# The straight cone behind the M11 line of an armchair nanotube

A metallic carbon nanotube can be treated as a wire rolled from a single sheet of graphene. The simplest formula for its optical transitions makes the second energy twice the first, and electron-electron repulsion lowers that ratio. Both results are derived here with the band of the sheet taken as a straight cone near its corner point K. This tutorial finds where the cone enters, replaces it by the band of the lattice, and sizes the first correction for the M11 transition of an armchair tube.

## The result with the cone in place

Let $a$ be the bond length, $\gamma_0>0$ the nearest-neighbour hopping energy and $d$ the tube diameter. Rolling the sheet makes the wave vector around the tube discrete, so the allowed states lie on parallel lines a distance $2/d$ apart.

- If K lies on a line, the other lines are at distances $2/d, 4/d,\dots$ from it, and the tube is metallic.
- If K lies one third of the way between two lines, the distances are $1/3, 2/3, 4/3, 5/3,\dots$ times $2/d$, and the tube is semiconducting.

Both cases are covered by

$$k_p=\frac{2p}{3d},$$

with $p=1,2,4,5$ for the semiconducting tube and $p=3,6$ for the first two transitions, M11 and M22, of the metallic one.

**Here the straight cone enters.** The conduction and valence energies are taken as $\pm\hbar v k$, with $\hbar v=3a\gamma_0/2$. The transition energy is then

$$E_p^{(0)}=2\hbar v k_p=\frac{2pa\gamma_0}{d}.$$

It is proportional to $p$, so M22/M11 $=2$.

The repulsion is added to first order for a neutral sheet with a filled valence band. Its strength is $g=e^2/(4\pi\varepsilon_0\kappa\hbar v)$, where $\kappa$ is a constant dielectric screening factor. Exchange with the filled band shifts the two cone states at $\mathbf k$ by different amounts. The squared overlap of a state at $\mathbf k$ with a valence state at $\mathbf q$ is $(1\mp\cos\theta)/2$, the upper sign for a conduction state and the lower for a valence state, where $\theta$ is the angle between $\mathbf k$ and $\mathbf q$. The gap therefore grows by

$$\Delta=\int\!\frac{d^2q}{(2\pi)^2}\,\frac{2\pi\hbar v g}{|\mathbf k-\mathbf q|}\cos\theta .$$

For $q\gg k$, use $1/|\mathbf k-\mathbf q|\simeq 1/q+(k/q^2)\cos\theta$. The first term averages to zero over angle. The second gives

$$\Delta\simeq\frac{g}{2}\,\hbar v k\int_k^{\Lambda}\frac{dq}{q}=2\,\hbar v k\,\frac g4\ln\frac{\Lambda}{k},$$

where $\Lambda$ is the cutoff wave vector. Only this leading logarithm is kept.

Two further premises complete the result. The tube takes over the self-energy of the flat sheet at $k_p$, and the additional one-dimensional self-energy is assumed to cancel the exciton binding energy. Then

$$E_p=\frac{2pa\gamma_0}{d}\left[1+\frac g4\ln\frac{3\Lambda d}{2p}\right].$$

The logarithm is smaller for larger $p$, so the ratio M22/M11 falls below 2.

## Replacing the cone by the lattice band

Keep nearest-neighbour hopping, with the same $\gamma_0$ on every bond and no overlap between neighbouring orbitals. In an armchair $(n,n)$ tube, one third of the bonds of the sheet point around the circumference. Call that direction $x$ and the tube axis $y$. The band energies are $\pm\gamma_0|f|$, with

$$f=e^{ik_xa}+2e^{-ik_xa/2}\cos w,\qquad w=\frac{\sqrt3}{2}k_ya .$$

Taking the squared modulus and completing the square gives

$$|f|^2=(2\cos w+\cos\varphi)^2+\sin^2\varphi,\qquad \varphi=\frac{3k_xa}{2}.$$

The circumference is $\pi d=3na$. Periodicity around it requires $3na\,k_x=2\pi m$ with integer $m$, so

$$\varphi=\frac{\pi m}{n}=\frac{pa}{d},\qquad p=3m .$$

The point K has $\varphi=0$ and $w=2\pi/3$. It lies on the line $m=0$, as a metallic tube requires. M11 belongs to $m=\pm1$, and the two signs give the same energy because $|f|$ is even in $\varphi$.

The band edge is the minimum of $|f|$ along the tube axis. The first square vanishes at $\cos w=-\tfrac12\cos\varphi$, which leaves $|f|=\sin\varphi$ for $0<\varphi<\pi$. The transition between the two band edges is therefore

$$E_p^{\text{band}}=2\gamma_0\sin\frac{pa}{d}
=\frac{2pa\gamma_0}{d}\left[1-\frac16\left(\frac{pa}{d}\right)^2+\dots\right].$$

The first term is the cone result. The second is the first correction to it. For M11, $p=3$, and the relative correction is

$$-\frac{3a^2}{2d^2}=-\frac{\pi^2}{6n^2}.$$

## Why the correction starts at second order

Write $w=2\pi/3+\eta$ and expand about K to third order in $\varphi$ and $\eta$ together:

$$|f|^2\simeq\varphi^2+3\eta^2+\sqrt3\,\eta\,(\varphi^2-\eta^2).$$

The first two terms are the cone. The cubic term gives its cross-section a threefold distortion, called trigonal warping. The cone puts the band edge at $\eta=0$, where this term vanishes. That is why M11 has no relative correction of first order in $a/d$.

The warping still acts, because it has a slope in $\eta$ at that point. The minimum slides along the axis to $\eta\simeq-\varphi^2/(2\sqrt3)$, which is a wave-vector shift of $-\varphi^2/(3a)$. The relative correction then has two parts:

- **Fixed position.** At $\eta=0$ the lattice band gives $|f|=2\sin(\varphi/2)$, a relative change of $-\varphi^2/24$.
- **Sliding minimum.** Moving to the true band edge contributes a further $-\varphi^2/8$.

The sum is $-\varphi^2/6$. A calculation that bends the band but leaves the edge at its cone position finds one quarter of the correction.

## Size of the correction for M11

Take a model $(n,n)$ tube with $n=10$. The assumed parameters are $a=0.14$ nm, $\gamma_0=3$ eV, $\kappa=3$ and a cutoff $\Lambda=1/a$. They give $d=1.34$ nm and $g=0.762$. With this cutoff, $\Lambda/k_p=3/(2\varphi)$, and the transition energy becomes

$$E_p=2\gamma_0\left[\sin\varphi+\frac g4\,\varphi\ln\frac{3}{2\varphi}\right].$$

The cone has been replaced in the band term and kept in the repulsion term. Contributions that contain both $g$ and a departure from the cone are outside this model.

For M11 the pieces are:

- cone energy: 1.88 eV;
- first lattice correction: a lowering of 31.0 meV, or 1.64 percent of the cone energy;
- lowering from the full sine: 30.9 meV;
- logarithmic repulsion term: a rise of 0.561 eV;
- total with the full sine: 2.42 eV.

The first lattice correction is 5.52 percent of the repulsion term. In the M11 energy of this model, the straight cone is the source of a small error compared with leaving out the repulsion.

## The same correction in the ratio

The ratio responds differently. M22 has twice the $\varphi$ of M11, so its relative lattice correction is four times as large. Without repulsion,

$$\frac{\text{M22}}{\text{M11}}=\frac{\sin2\varphi}{\sin\varphi}=2\cos\varphi\simeq2-\varphi^2,$$

where $\varphi=\pi/n$ is the M11 value from here on. The lattice lowers the ratio even at $g=0$.

With repulsion, define

$$A=1+\frac g4\ln\frac{3}{2\varphi},\qquad B=A-\frac g4\ln2 .$$

The straight cone gives a ratio of $2B/A$. Replacing the cone in the band term and expanding to order $\varphi^2$, with $A$ and $B$ held at their values, gives

$$\frac{\text{M22}}{\text{M11}}\simeq\frac{2B}{A}-\frac{4A-B}{3A^2}\,\varphi^2 .$$

For the model tube, repulsion on the straight cone lowers the ratio from 2 to 1.797. The full sine lowers it further to 1.719. This second step is 38 percent of the first, a larger share than the lattice correction has in the M11 energy.

The reason is visible in $A$ and $B$. Most of the logarithmic rise is common to both transitions, and the difference between their relative rises is $(g/4)\ln2$. The lattice correction is not shared in this way, since it grows as $\varphi^2$ from one transition to the next.

The table repeats the calculation for wider tubes with the same assumed parameters. The lattice column uses the first correction, and the last column uses the full sine.

| $n$ | $d$ (nm) | M11 lowered by lattice (meV) | M11 raised by repulsion (meV) | M22/M11, cone with repulsion | M22/M11, lattice band with repulsion |
|---|---|---|---|---|---|
| 10 | 1.34 | 31.0 | 561 | 1.797 | 1.719 |
| 20 | 2.67 | 3.88 | 405 | 1.815 | 1.798 |
| 40 | 5.35 | 0.484 | 265 | 1.831 | 1.827 |

Doubling the diameter divides the energy correction by eight and the relative correction by four. The lowering of the ratio by repulsion is $(g/2)\ln2/A$, which falls with diameter as slowly as an inverse logarithm. In this model the effect of the lattice on the ratio therefore fades first as the tube widens, and repulsion accounts for the remaining departure from 2.

The tube index $n$ runs from 10 to 40 in the plot of M22/M11, drawn as a continuous variable, with $a=0.14$ nm, $\gamma_0=3$ eV, $\kappa=3$ and $\Lambda=1/a$ held fixed. As $n$ grows, the two curves with repulsion draw together but stay well below 2, while the lattice curve without repulsion approaches 2.

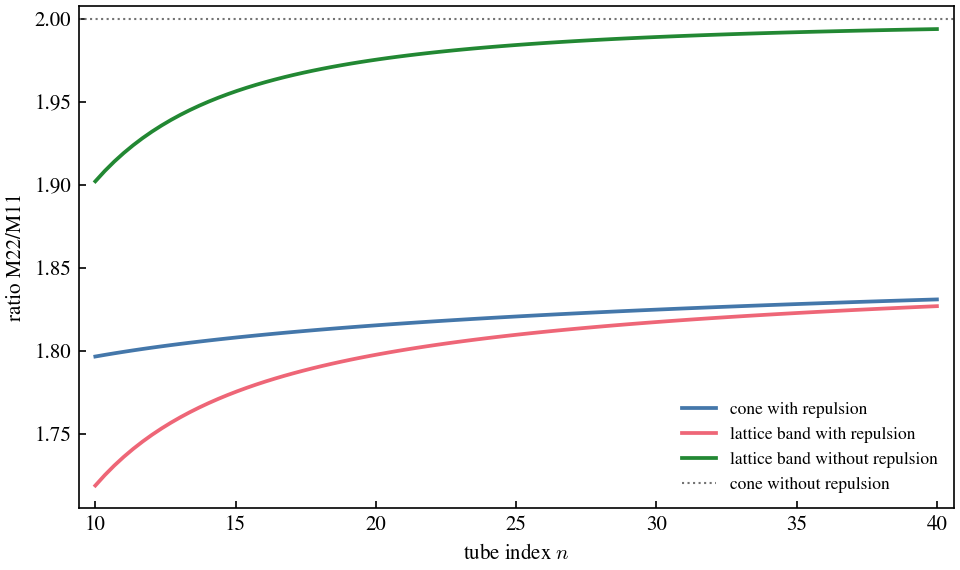

## Consequence for reading a tube index from M11

Suppose the M11 energy of the model is converted into an index $n$ with the straight-cone formula, repulsion included. The lattice has lowered the energy, so the formula returns too large a tube.

On the cone, the energy divided by $2\gamma_0$ is $\varphi[1+(g/4)\ln(3/(2\varphi))]$, whose slope is $A-g/4$. The missing amount $\varphi^3/6$ shifts the inferred $\varphi$ down by $\varphi^3/[6(A-g/4)]$. Since $n=\pi/\varphi$, the inferred index exceeds the true one by

$$\delta n\simeq\frac{n\,\varphi^2}{6(A-g/4)}=\frac{\pi^2}{6n\,(A-g/4)} .$$

Solving the cone formula numerically for the tube with $n=10$ returns 10.15. This is less than half a step from the true index, so rounding to the nearest integer recovers the right armchair tube. For this assignment the straight cone is sufficient within the model. For the ratio M22/M11 of the same tube, the sine belongs in the band term.